# First-order wall kinetics and the etch uniformity of a deep slot

## Model and conventions

- A blind slot of width $w$ and depth $H$ is cut through a SiGe/Si stack. SiGe covers a fraction $f$ of each wall. Si and the floor are inert.
- $z$ is the height above the floor, and the mouth is at $z=H$. There the etchant concentration is held at $c_0$.
- Premises kept throughout: diffusion with constant $D$, quasi-steady concentration, $c$ uniform across $w$, walls still planar (recess much shorter than $w$), and the layers averaged over the wall.
- $j(c)$ is the etchant consumption per unit averaged wall area. The local SiGe recess rate is proportional to $j$, with fixed stoichiometry.
- $\rho$ is the recess rate at the floor end divided by that at the mouth.

**Assumption examined:** $j=kc$, with $k=fk_s$ and $k_s$ the rate constant on SiGe.

## Where it enters

Balance on a slice $dz$, with two reacting walls:

$$Dw\,\frac{d^2c}{dz^2}=2\,j(c),\qquad \frac{dc}{dz}\Big|_{0}=0,\qquad c(H)=c_0 .$$

Set $x=z/H$, $u=c/c_0$ and $\varphi=H\sqrt{2k/(Dw)}$. With $j=kc$,

$$u''=\varphi^2u\;\Rightarrow\;u_0(x)=\frac{\cosh\varphi x}{\cosh\varphi},\qquad \rho_0=\frac{1}{\cosh\varphi}.$$

First order is used twice:

1. in the sink, which makes the balance linear;
2. in the last step, which equates the rate ratio with the concentration ratio.

## Dropping it: a surface that saturates

Let the etchant adsorb in equilibrium on equivalent, independent sites, with coverage $\theta=Kc/(1+Kc)$, and let the surface step be proportional to $\theta$. Then

$$j=\frac{kc}{1+Kc},\qquad \beta\equiv Kc_0 .$$

Here $k$ is the slope of $j$ at low concentration. The balance and the rate ratio become

$$u''=\frac{\varphi^2u}{1+\beta u},\qquad \rho=\frac{u_b(1+\beta)}{1+\beta u_b},\qquad u_b=u(0).$$

### Correction to the concentration

Insert $u=u_0+\beta u_1$ and keep terms of order $\beta$:

$$u_1''-\varphi^2u_1=-\varphi^2u_0^2,\qquad u_1'(0)=0,\quad u_1(1)=0 .$$

Write $C=\cosh\varphi$. Since $u_0^2=(1+\cosh2\varphi x)/(2C^2)$, a particular solution is $(3-\cosh2\varphi x)/(6C^2)$. Adding the even homogeneous solution and fitting the mouth condition gives

$$u_1=\frac{3-\cosh2\varphi x}{6C^2}-\frac{2-C^2}{3C^3}\cosh\varphi x .$$

At the floor,

$$u_1(0)=\frac{(C-1)(C+2)}{3C^3}.$$

This is positive for $\varphi>0$: saturation weakens the sink, so more etchant reaches the floor.

### Correction to the rate ratio

To order $\beta$, $\rho=u_b+\beta u_b(1-u_b)$. The second term arises because the mouth, with its higher concentration, is slowed more than the floor end. With $u_b=1/C+\beta u_1(0)$,

$$\boxed{\rho=\frac1C+\beta A(\varphi),\qquad A=\frac{2(C-1)(2C+1)}{3C^3}}$$

Consequences:

- $A>0$ for $\varphi>0$. At fixed $k$, weak saturation makes the recess more uniform.
- For small $\varphi$, $A\to\varphi^2$, so $1-\rho\to\tfrac12\varphi^2(1-2\beta)$. Each of the two uses of first order supplies half of this correction.
- The relative correction is $\beta AC=\tfrac{\beta}{3}\left(4-2/C-2/C^2\right)$. It rises with $\varphi$ towards $4\beta/3$.

## Which $k$ is held fixed?

Suppose $k$ is instead inferred from the rate at the mouth, by reading that rate as first order:

$$k_m=\frac{j(c_0)}{c_0}=\frac{k}{1+\beta},\qquad \varphi_m=\frac{\varphi}{\sqrt{1+\beta}} .$$

Now $1/\cosh\varphi=1/\cosh\!\left(\varphi_m\sqrt{1+\beta}\right)$ must also be expanded in $\beta$. The result is

$$\rho=\frac{1}{\cosh\varphi_m}+\beta B(\varphi_m),\qquad B(\varphi_m)=A(\varphi_m)-\frac{\varphi_m\sinh\varphi_m}{2\cosh^2\varphi_m}.$$

For small $\varphi_m$, $B\to\varphi_m^2/2$, half the coefficient found at fixed $k$. The two coefficients at equal argument $q$ are:

| $q$ | $1/\cosh q$ | $A(q)$ | $B(q)$ |
|---|---|---|---|
| 1 | 0.648 | 0.403 | 0.156 |
| 2 | 0.266 | 0.295 | 0.0385 |
| 3 | 0.0993 | 0.125 | −0.0230 |

$B$ passes through zero at $\varphi_m=$ 2.43. At $\varphi_m=3$ the first-order formula calibrated at the mouth therefore overstates uniformity, to order $\beta$. Inside the slot $j/c=k/(1+Kc)$ is larger than at the mouth. This strengthens the sink, which lowers $\rho$, but it also raises the floor rate at given concentration, which raises $\rho$. At $\varphi_m=3$ the first effect is the larger.

Expanding $\rho$ to first order in $\beta$ gives the coefficients $A(q)$ at fixed $k$ and $B(q)$ at fixed $k_m$, plotted here against their argument $q$. For $q>0$, $A$ stays positive, while $B$ lies below it and turns negative beyond $q=$ 2.43. Both corrections shrink again in slots with large $q$.

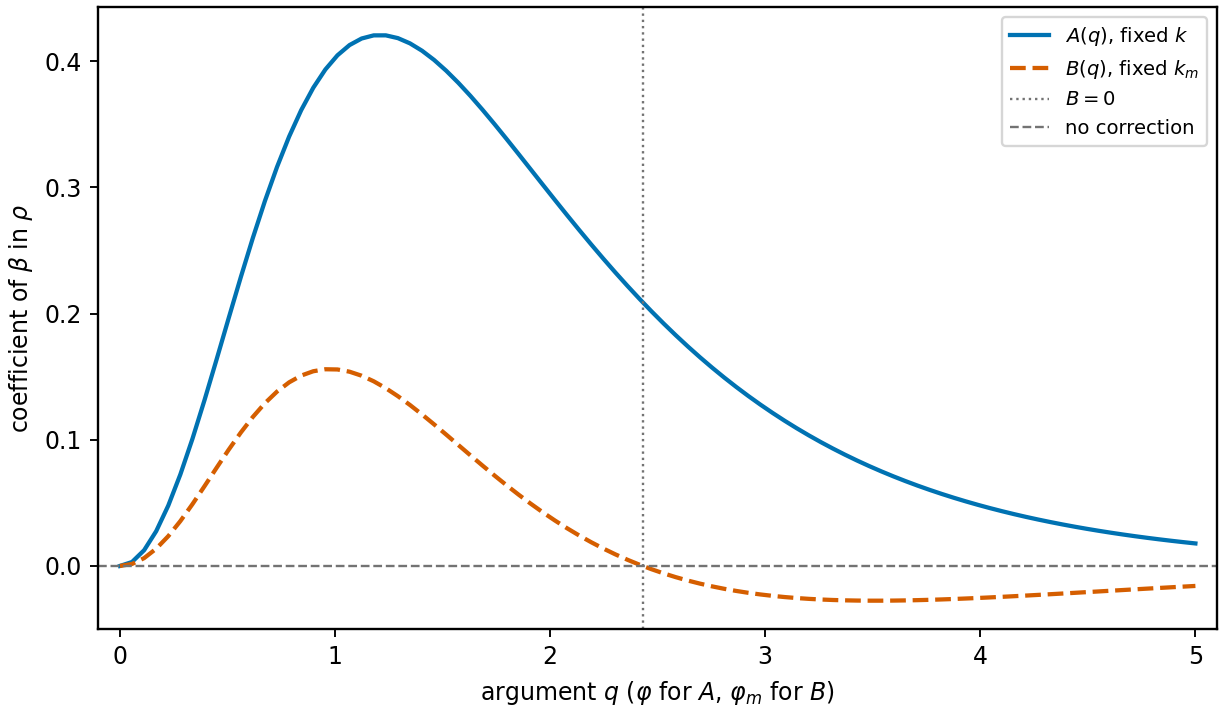

## Size in a SiGe recess

Model slot: $w=$ 20 nm, $H=$ 400 nm, $f=$ 0.5. Assumed parameters: $D=$ 10⁻⁹ m²/s, $k_s=$ 0.1 mm/s, $\beta=$ 0.1. The mouth coverage is then $\beta/(1+\beta)=$ 0.0909.

With $k=fk_s$, $\varphi=$ 0.894.

| Quantity at fixed $k$ | Value |
|---|---|
| first-order ratio $1/\cosh\varphi$ | 0.7006 |
| first correction $\beta A$ | 0.0378 |
| corrected ratio | 0.7383 |

The correction removes 12.6% of the predicted non-uniformity $1-\rho_0$.

**Check without expansion in $\beta$.** Multiply the nonlinear balance by $u'$ and integrate upward from the floor, where $u'=0$:

$$u'^2=2\varphi^2\int_{u_b}^{u}\frac{v\,dv}{1+\beta v}
\;\Rightarrow\;
\varphi=\int_{u_b}^{1}\frac{du}{\sqrt{2\int_{u_b}^{u}\frac{v\,dv}{1+\beta v}}}.$$

Solving for $u_b$ numerically gives $u_b=$ 0.7167 and $\rho=$ 0.7357. The terms beyond first order in $\beta$ thus contribute −0.0027 to the ratio.

**Calibration at the mouth.** For the same slot $\varphi_m=$ 0.853. The first-order formula then gives 0.7214, and the correction $\beta B$ is 0.0152. This is smaller than the correction at fixed $k$, because $k_m$ already contains the slowing at the mouth.

These sizes belong to the model slot with its assumed $D$, $k_s$ and $\beta$. For other values under the same premises, with $\beta$ small, the correction is $\beta A(\varphi)$ when the low-concentration slope is known and $\beta B(\varphi_m)$ when the mouth rate is known.